# Apparent activation energy of oxide vapour etching with competing HF and solvent adsorption

## Question

An oxide surface is etched by hydrogen fluoride vapour in the presence of a solvent vapour, labelled s. HF and solvent molecules compete for the same surface sites, and etching proceeds by reaction between an adsorbed HF molecule and an adsorbed solvent molecule.

(a) Derive the coverages $\theta_{HF}$ and $\theta_s$.

(b) Find how the coverages change with temperature at fixed partial pressures.

(c) Derive the apparent activation energy of the etch rate.

(d) Confirm the result through the reaction orders.

(e) State when the apparent activation energy is negative, at low coverage and on an HF-rich surface.

(f) Show that a rate which falls on heating at some temperature has a single maximum at a lower temperature.

(g) Evaluate the apparent activation energy for a model surface with $\theta_{HF}=0.7$.

## Premises and conventions

1. All adsorption sites are equivalent. Each site is vacant or holds one intact molecule, either HF or solvent. Adsorbed molecules do not interact, apart from excluding one another from a site. Etch products occupy no sites.
2. Adsorption and desorption are so fast compared with the etch reaction that both species are in adsorption equilibrium with the gas.
3. The partial pressures $p_{HF}$ and $p_s$ at the surface are positive and are held fixed while the temperature $T$ is varied.
4. The adsorption constants, with the dimension of inverse pressure, are
$$K_i(T)=K_i^0\,e^{q_i/RT},\qquad i=HF,\,s .$$
The molar adsorption heats $q_i$ are positive for heat released on adsorption. The quantities $q_i$ and $K_i^0$ do not depend on temperature.
5. The reaction rate per unit area is
$$r=k\,\theta_{HF}\,\theta_s,\qquad k=A\,e^{-E/RT},$$
with $A$ and $E>0$ independent of temperature. The product of coverages follows from premise 1: site occupations are independent, so the number of neighbouring HF–solvent pairs is proportional to $\theta_{HF}\theta_s$. The constant of proportionality is contained in $A$.
6. The etch speed is $v=\Omega r$, where the oxide volume $\Omega$ removed per reaction event does not depend on temperature.

The apparent activation energy is defined by the local slope of the Arrhenius plot. With $\beta=1/RT$,
$$E_{app}=-\frac{d\ln v}{d\beta}=RT^2\,\frac{d\ln v}{dT}.$$
The two forms agree because $d\beta/dT=-1/(RT^2)$. Since $\ln v=\ln\Omega+\ln r$ and $\Omega$ is constant, $r$ may replace $v$ in the definition.

## Solution

### (a) Competitive coverages

Let $\theta_v=1-\theta_{HF}-\theta_s$ be the vacant fraction. A molecule of species $i$ adsorbs at a rate proportional to $p_i\theta_v$ and desorbs at a rate proportional to $\theta_i$. Equating the two rates, and writing $K_i$ for the ratio of the adsorption to the desorption rate constant, gives
$$\theta_{HF}=K_{HF}p_{HF}\,\theta_v,\qquad \theta_s=K_sp_s\,\theta_v .$$

Define the dimensionless quantities $x=K_{HF}p_{HF}$ and $y=K_sp_s$. The three fractions add up to one, so
$$\theta_v(1+x+y)=1 .$$

Therefore
$$\theta_v=\frac{1}{1+x+y},\qquad \theta_{HF}=\frac{x}{1+x+y},\qquad \theta_s=\frac{y}{1+x+y}.$$

Both coverages have the same denominator. This is how the competition enters: raising $x$ at fixed $y$ lowers $\theta_s$.

### (b) Temperature dependence of the coverages

At fixed pressures, premise 4 gives $x\propto e^{\beta q_{HF}}$ and $y\propto e^{\beta q_s}$. Hence
$$\frac{dx}{d\beta}=q_{HF}\,x,\qquad \frac{dy}{d\beta}=q_s\,y .$$

The logarithm of the common denominator has the derivative
$$\frac{d}{d\beta}\ln(1+x+y)=\frac{q_{HF}x+q_sy}{1+x+y}=q_{HF}\theta_{HF}+q_s\theta_s\equiv\bar q .$$

The quantity $\bar q$ is the adsorption heat averaged over all sites, with vacant sites counted as zero. Since $\ln\theta_{HF}=\ln x-\ln(1+x+y)$, and likewise for the solvent,
$$\frac{d\ln\theta_{HF}}{d\beta}=q_{HF}-\bar q,\qquad \frac{d\ln\theta_s}{d\beta}=q_s-\bar q .$$

Heating lowers $\beta$. A species with $q_i>\bar q$ therefore loses coverage on heating, whereas a species with $q_i<\bar q$ gains coverage. The gain arises because the other species releases sites.

### (c) Apparent activation energy

The logarithm of the rate is
$$\ln r=\ln A-\beta E+\ln\theta_{HF}+\ln\theta_s .$$

Differentiating with respect to $\beta$, changing the sign and inserting the results of part (b) gives
$$E_{app}=E-(q_{HF}-\bar q)-(q_s-\bar q)=E-q_{HF}-q_s+2\bar q .$$

The factor 2 appears because each of the two coverages contributes one common denominator. Substituting $\bar q=q_{HF}\theta_{HF}+q_s\theta_s$ and collecting the terms in each heat yields

$$\boxed{E_{app}=E-q_{HF}\,(1-2\theta_{HF})-q_s\,(1-2\theta_s)}$$

The coverages in this expression are those at the temperature where the slope is taken.

### (d) Confirmation through the reaction orders

In terms of $x$ and $y$ the rate is
$$r=k\,\frac{xy}{(1+x+y)^2}.$$

At fixed temperature $x$ is proportional to $p_{HF}$, and $y$ is proportional to $p_s$. The reaction order in HF is thus
$$n_{HF}=\left(\frac{\partial\ln r}{\partial\ln p_{HF}}\right)_{T,p_s}=1-\frac{2x}{1+x+y}=1-2\theta_{HF}.$$

Exchanging the roles of the two species gives
$$n_s=\left(\frac{\partial\ln r}{\partial\ln p_s}\right)_{T,p_{HF}}=1-2\theta_s .$$

A change of temperature acts on $r$ through $k$, $x$ and $y$. The chain rule gives
$$-\frac{d\ln r}{d\beta}=-\frac{d\ln k}{d\beta}-n_{HF}\frac{d\ln x}{d\beta}-n_s\frac{d\ln y}{d\beta}.$$

With $d\ln k/d\beta=-E$, $d\ln x/d\beta=q_{HF}$ and $d\ln y/d\beta=q_s$, this becomes
$$E_{app}=E-n_{HF}q_{HF}-n_sq_s ,$$
which is the boxed result. Each adsorption heat is weighted by the reaction order of its species. A species with a positive order lowers $E_{app}$, and a species with a negative order raises it.

### (e) Sign of the apparent activation energy

**Low coverage.** When $\theta_{HF}\to0$ and $\theta_s\to0$, both orders tend to 1 and
$$E_{app}\to E-q_{HF}-q_s .$$
This limit is negative if
$$q_{HF}+q_s>E .$$
Heating then reduces the product of the coverages by a larger factor than it increases $k$.

**Arbitrary coverage.** The form $E_{app}=E-q_{HF}-q_s+2\bar q$ shows that $E_{app}<0$ is equivalent to
$$q_{HF}+q_s>E+2\bar q .$$
Because $\bar q>0$ at nonzero coverage, the inequality $q_{HF}+q_s>E$ is necessary for a negative value at every coverage. It is sufficient when the coverages are low enough that $2\bar q<q_{HF}+q_s-E$.

**HF-rich surface.** Let $\theta_{HF}>1/2$. Then $n_{HF}<0$, and the HF term raises the apparent activation energy:
$$E_{app}=E+q_{HF}(2\theta_{HF}-1)-q_s(1-2\theta_s).$$
The sum of the coverages cannot exceed one, so $\theta_s<1/2$ and $n_s>0$. The solvent term is the one that can make $E_{app}$ negative. Since $1-2\theta_s\le1$, a negative value requires
$$q_s>E+q_{HF}(2\theta_{HF}-1).$$
If this inequality is violated, $E_{app}$ is not negative for any solvent coverage compatible with the given $\theta_{HF}$.

### (f) Single maximum of the rate

Part (b) gives $d\theta_i/d\beta=\theta_i(q_i-\bar q)$. Differentiating $E_{app}=E-q_{HF}-q_s+2\bar q$ therefore yields
$$\frac{dE_{app}}{d\beta}=2\left[q_{HF}\theta_{HF}(q_{HF}-\bar q)+q_s\theta_s(q_s-\bar q)\right]
=2\left[\theta_{HF}q_{HF}^2+\theta_sq_s^2-\bar q^{\,2}\right].$$

The last bracket is the variance of the adsorption heat over all sites, with vacant sites assigned the heat zero. Written as a sum of squares,
$$\frac{dE_{app}}{d\beta}=2\left[\theta_v\bar q^{\,2}+\theta_{HF}(q_{HF}-\bar q)^2+\theta_s(q_s-\bar q)^2\right]>0 .$$

The inequality is strict because $\theta_v>0$ and $\bar q>0$ at finite temperature and positive pressures. Hence $E_{app}$ increases with $\beta$, which means that it decreases steadily on heating.

As $T\to0$, $\beta\to\infty$ and the vacant fraction vanishes. If the heats differ, the species with the larger heat fills the surface; if they are equal, every occupied site has that common heat. In both cases $\bar q$ tends to the larger of $q_{HF}$ and $q_s$, and
$$E_{app}\to E-q_{HF}-q_s+2\max(q_{HF},q_s)=E+|q_{HF}-q_s|>0 .$$

Suppose now that $E_{app}<0$ at a temperature $T_1$. Since $E_{app}$ is continuous and is positive at sufficiently low temperature, it vanishes at some $T_m<T_1$. Since it decreases steadily on heating, this zero is the only one. The relation $d\ln r/dT=E_{app}/(RT^2)$ shows that the rate rises below $T_m$ and falls above it. The rate therefore has a single maximum, at $T_m$, where
$$q_{HF}(1-2\theta_{HF})+q_s(1-2\theta_s)=E .$$

### (g) Numerical illustration: an HF-rich model surface

The model surface has $\theta_{HF}=0.7$ at 300 K. The solvent coverage and the three energies are assumed parameters:

| Quantity | Value | Status |
|---|---|---|
| HF coverage $\theta_{HF}$ | 0.7 | given |
| Solvent coverage $\theta_s$ | 0.1 | assumed |
| Surface activation energy $E$ | 40 kJ/mol | assumed |
| HF adsorption heat $q_{HF}$ | 50 kJ/mol | assumed |
| Solvent adsorption heat $q_s$ | 30 kJ/mol | assumed |

**Reaction orders.** The order in HF is $1-2\theta_{HF}$ = -0.4, and the order in solvent is $1-2\theta_s$ = 0.8. At fixed temperature and solvent pressure, a small increase in HF pressure therefore lowers the model's etch rate.

**Apparent activation energy.** The boxed formula has three terms:

- the surface reaction contributes $E$ = 40 kJ/mol;
- the HF term contributes $-q_{HF}(1-2\theta_{HF})$ = 20 kJ/mol;
- the solvent term contributes $-q_s(1-2\theta_s)$ = −24 kJ/mol.

Their sum is

**$E_{app}$ = 36 kJ/mol.**

**Check through the coverages.** The site-averaged heat is $\bar q$ = 38 kJ/mol. It lies below $q_{HF}$ and above $q_s$, so heating lowers the HF coverage and raises the solvent coverage. The change of HF coverage contributes $\bar q-q_{HF}$ = −12 kJ/mol to $E_{app}$, and the change of solvent coverage contributes $\bar q-q_s$ = 8 kJ/mol. Adding both to $E$ gives 36 kJ/mol, in agreement with the first calculation.

**Comparison with low coverage.** With the same energies, the low-coverage limit is $E-q_{HF}-q_s$ = −40 kJ/mol. The HF-rich surface thus has a positive apparent activation energy, although the low-coverage surface has a negative one.

**Dependence on the assumed solvent coverage.** At the given HF coverage, $\theta_s$ can lie between 0 and 0.3. Because $E_{app}$ is linear in $\theta_s$, it lies between 30 and 48 kJ/mol over this interval. For the assumed energies, its positive sign does not depend on the choice of $\theta_s$.

**Temperature sensitivity.** At 300 K and fixed partial pressures,
$$\frac{d\ln v}{dT}=\frac{E_{app}}{RT^2},$$
which equals 0.0481 K$^{-1}$. The etch speed of this HF-rich model surface increases on heating.

The temperature $T$ is varied in the plot of the etch speed relative to its value at 300 K, with the energies of the table and with both partial pressures fixed at the values that give $\theta_{HF}=0.7$ and $\theta_s=0.1$ at 300 K. The speed rises up to the single maximum at $T_m$ = 329 K and falls on further heating, where $E_{app}$ is negative.

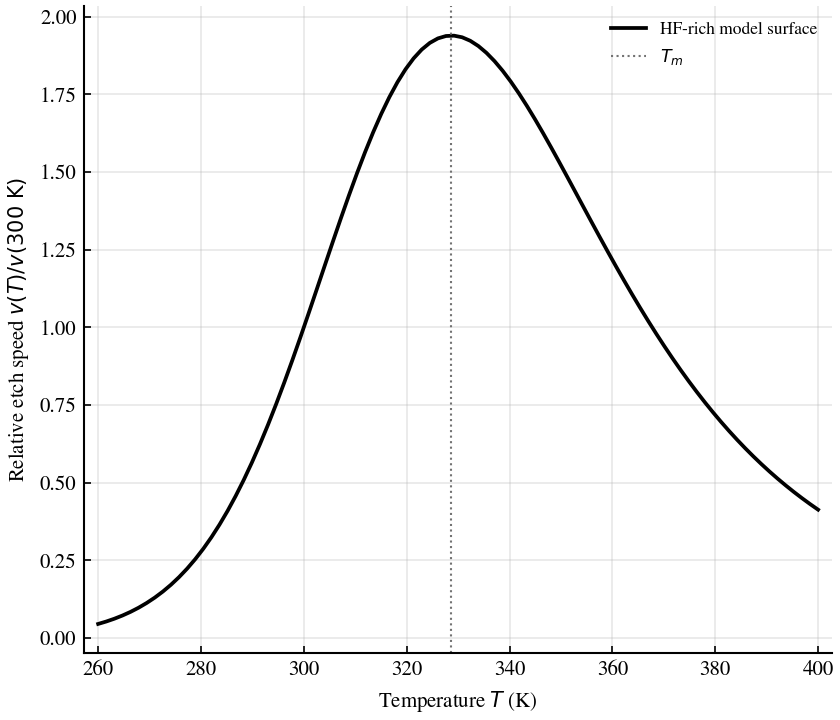

